QUESTION

A long silicon fin is left in longitudinal compression by densified trench oxide. When the oxide is recessed, the exposed part of the fin is held along its base and free along its top. At what compressive stress does it start to wiggle sideways, and with what wavelength? I would like a derivation, not just a formula.

ANSWER

Let w be the fin thickness, H the exposed height, E Young's modulus and ν Poisson's ratio. The threshold stress is

σc = K π² E (w/H)² / [12(1 − ν²)].

For an isotropic fin with ν = 0.3, K = 1.28 and the half-wavelength is 1.64 H. The coefficient K depends on ν and, in a cubic crystal, on one further elastic ratio η. The derivation keeps both, so that it also covers a silicon fin along a cube axis.

1. Premises and conventions

Let x run along the fin, y upward from the base (0 ≤ y ≤ H) and z across the thickness. The sideways deflection is u(x,y), and subscripts on u denote derivatives.

(a) The fin is a thin elastic plate: normals to its midplane stay straight and normal (Kirchhoff), and the stress σzz vanishes. Midplane strains are those of von Kármán.
(b) Before it wiggles, the exposed fin carries one uniform stress, a compression σ > 0 along x.
(c) The base is clamped: u = u_y = 0 at y = 0. The top y = H is free.
(d) The fin is long, so every wavelength along x is allowed. Its mean length is held fixed by the base.
(e) The material is isotropic, or cubic with x, y and z along the cube axes. E and ν refer to these axes, and G is the shear modulus for the xy plane.

2. The energy of a small deflection

Bending produces the strains εxx = −z u_xx and εyy = −z u_yy and the shear angle γxy = −2z u_xy. With σzz = 0 the elastic energy per volume is

½ [E/(1 − ν²)] (εxx² + εyy² + 2ν εxx εyy) + ½ G γxy².

Integrating z² from −w/2 to w/2 gives w³/12. Define

D = E w³ / [12(1 − ν²)],  η = ν + 2(1 − ν²) G/E.

The bending energy per area is then

½ D [u_xx² + u_yy² + 2ν u_xx u_yy + 2(η − ν) u_xy²].

For an isotropic solid G = E/[2(1 + ν)], and so η = 1.

The compression does work as well. If p is the midplane displacement along x, the midplane strain is p_x + ½ u_x², and the initial stress contributes −σw(p_x + ½ u_x²) per area. The p_x term integrates to zero because the mean length is fixed. The remaining midplane energy is a positive quadratic form in the added strains, so it cannot lower the energy, and it is of fourth order in u when the midplane displacements are of second order. To second order in u, the least energy is therefore

U = ½ ∫∫ { D [u_xx² + u_yy² + 2ν u_xx u_yy + 2(η − ν) u_xy²] − σw u_x² } dx dy.

The straight fin is stable if U > 0 for every nonzero deflection, and unstable if some deflection makes U < 0.

3. Reduction to one dimension

The coefficients do not depend on x, so different Fourier components along x contribute separately to U. It suffices to take u = f(Y) sin(kx), with Y = y/H. Set

q = kH,  Λ = σwH²/D.

Averaging sin² and cos² over x gives ½ each. With primes for d/dY and integrals from 0 to 1, the energy per length is

U/length = [D/(4H³)] { J[f] − Λq² ∫f² dY },

J[f] = ∫ [f″² − 2νq² f f″ + 2(η − ν)q² f′² + q⁴f²] dY.

The minus sign in the second term comes from u_xx = −k²u. For a given q, instability begins at

Λ(q) = minimum over f of J[f] / (q² ∫f² dY),  with f(0) = f′(0) = 0.

The fin's threshold Λc is the minimum of Λ(q) over q. Since D/(wH²) = E(w/H)²/[12(1 − ν²)], the coefficient sought is K = Λc/π².

4. Why a finite wavelength wins

Two ways of completing the square give

f″² − 2νq² f f″ + q⁴f² = (q²f − νf″)² + (1 − ν²)f″²
 = (f″ − νq²f)² + (1 − ν²)q⁴f².

The clamped end gives f(Y) = ∫₀^Y (Y − s) f″(s) ds. By the Cauchy–Schwarz inequality f² ≤ (Y³/3)∫f″² dY, hence ∫f² dY ≤ (1/12)∫f″² dY. In the same way f(0) = 0 gives ∫f² dY ≤ ½∫f′² dY. With |ν| < 1 and η > ν it follows that

Λ(q) ≥ 12(1 − ν²)/q²,  (A)
Λ(q) ≥ (1 − ν²)q² + 4(η − ν).  (B)

So Λ(q) grows without bound for long waves and for short waves, and its minimum lies at a finite q. Long waves are costly because the fin must bend over its height while the compression gains little. Short waves are costly because of bending along the length.

A trial shape gives a bound from the other side. Take f = 6Y² − 4Y³ + Y⁴, which satisfies the clamped conditions. Its integrals are

∫f² = 104/45,  ∫f′² = 72/7,  ∫f″² = 144/5,  ∫f f″ = 12/7.

Inserting them,

Λ(q) ≤ q² + (162/13)/q² + (810η − 945ν)/91.

The right side is least at q⁴ = 162/13, so

Λc ≤ 2√(162/13) + (810η − 945ν)/91.  (C)

For η = 1 and ν = 0.3 this means K ≤ 1.302. The exact minimum of the plate model needs the true shape f.

5. The differential equation and its edge conditions

Vary f in J[f] − Λq²∫f² dY and integrate by parts. Half the variation is

∫ [f⁗ − 2ηq²f″ + (q⁴ − Λq²)f] δf dY
 + [(f″ − νq²f) δf′]
 − [(f‴ − (2η − ν)q²f′) δf],

where the square brackets in the last two lines are taken between Y = 0 and Y = 1. At the base δf = δf′ = 0. At the top both are arbitrary. Therefore

f⁗ − 2ηq²f″ + (q⁴ − Λq²)f = 0,
f = f′ = 0 at Y = 0,
f″ = νq²f and f‴ = (2η − ν)q²f′ at Y = 1.

The last two conditions say that the free edge carries no bending moment and no effective transverse force.

6. The buckling condition

Insert f = exp(mY). The roots satisfy m² = ηq² ± S, with S = q√[Λ + (η² − 1)q²]. For Λ > q² they are m = ±a and m = ±ib, where

a² = S + ηq²,  b² = S − ηq².

The solutions that meet the clamped conditions are

f = c₁ (cosh aY − cos bY) + c₂ [(sinh aY)/a − (sin bY)/b].

Write s = a² − νq² and t = b² + νq². Because a² − b² = 2ηq², also a² − (2η − ν)q² = t and b² + (2η − ν)q² = s. The two conditions at the top become

c₁ (s cosh a + t cos b) + c₂ [(s/a) sinh a + (t/b) sin b] = 0,
c₁ (a t sinh a − b s sin b) + c₂ (t cosh a + s cos b) = 0.

A nonzero f requires the determinant to vanish. With cosh² a − sinh² a = 1 and cos² b + sin² b = 1 it reduces to

F(q,Λ) = 2st + (s² + t²) cosh a cos b + (b s²/a − a t²/b) sinh a sin b = 0.

7. Minimising over the wavelength

Along the curve Λ(q) we have F = 0, so ∂F/∂q + (∂F/∂Λ) dΛ/dq = 0. At a minimum dΛ/dq = 0. The threshold is found from the pair

F(q,Λ) = 0,  ∂F/∂q = 0.

For the isotropic fin (η = 1) with ν = 0.3, the solution is

qc = 1.917,  Λc = 12.64.

Hence K = Λc/π² = 1.280, below the trial bound (C) as it must be. The half-wavelength is π/k = πH/qc = 1.64 H.

It remains to rule out a lower minimum elsewhere. Take the level Λ₀ = 0.999 Λc.

– For q² < 12(1 − ν²)/Λc, bound (A) puts Λ(q) above Λc.
– For q² ≥ Λ₀, bound (B) puts Λ(q) above Λ₀, because ν²Λ₀ < 4(η − ν) for the values found.
– Between these limits F(q,Λ₀) is positive at every point of an even grid of 100 values of q.

If Λ(q) dipped below Λ₀ in the middle range, it would have to cross Λ₀ there by continuity, and F(q,Λ₀) would vanish at the crossing. The grid shows no such zero, so the solution found is the threshold to within the margin between Λ₀ and Λc.

The result is therefore

σc = K(ν,η) π² E (w/H)² / [12(1 − ν²)],  K(0.3,1) = 1.28.

At fixed ν, K increases with η: raising η increases J[f] for every nonzero admissible f, and so raises the minimum. Physically, a wiggle fixed at the base and free at the top must twist the fin, and η measures the resistance to that twist.

8. Illustration: a silicon fin after oxide recess

Take a fin along [100] with its height along [001] and thickness w = 6 nm. The oxide is to be recessed until H = 90 nm is exposed. The longitudinal compression left by the densified oxide is assumed to be σ = 1 GPa and to stay at this value during the recess.

The compiled elastic constants of silicon (Oses 2018) are C11 = 165.64 GPa, C12 = 63.94 GPa and C44 = 79.51 GPa. For stress along a cube axis, zero lateral stress gives

ν = C12/(C11 + C12) = 0.279,
E = C11 − 2νC12 = 130 GPa.

With G = C44, the definition in section 2 gives η = 1.41. Solving the same pair F = 0, ∂F/∂q = 0 with these values gives

qc = 1.969,  Λc = 16.02,  K = 1.62.

The silicon fin has a higher scaled threshold Λ(q)/π² than the isotropic fin at every half-wavelength plotted, with ν = 0.279 and η = 1.41 held fixed for silicon and ν = 0.3 and η = 1 for the isotropic fin. Each curve rises towards both short and long waves, and the height of its marked minimum is K. The two minima lie at similar half-wavelengths, 1.60 H for silicon and 1.64 H for the isotropic fin.

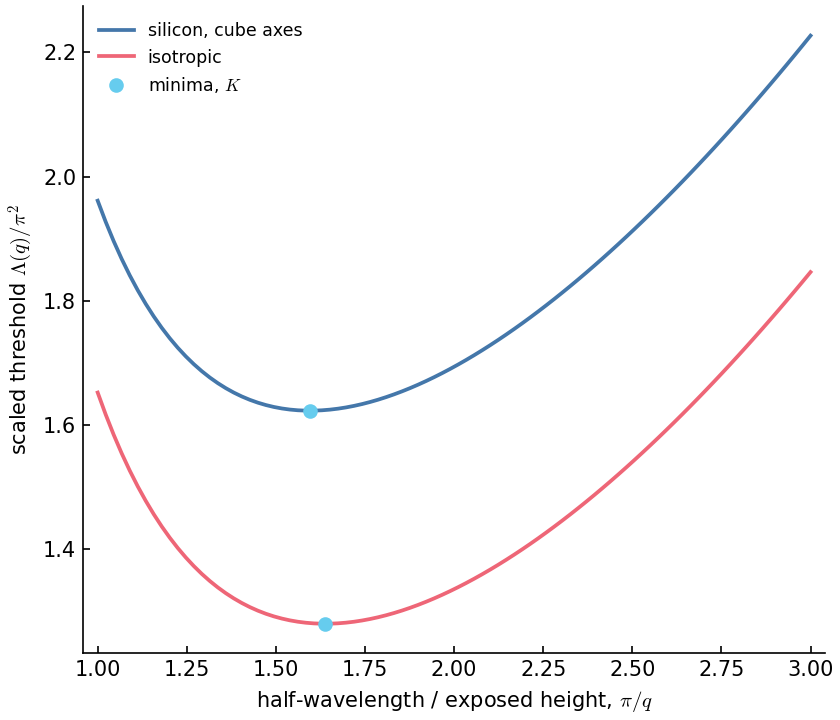

The three checks of section 7 hold here too. K is larger than in the isotropic example, and the threshold at the planned height is

σc = K π² E (w/H)² / [12(1 − ν²)] = 0.836 GPa.

This is below the assumed compression, so the straight fin is unstable at the planned recess. Setting σc = σ and solving for the height gives the deepest recess at which the fin stays straight:

Hc = w √{ K π² E / [12(1 − ν²)σ] } = 82.3 nm.

As the exposed height passes Hc, the first wiggle has half-wavelength πHc/qc = 131 nm, or 1.60 times the exposed height. These lengths and the verdict belong to the model with the assumed compression.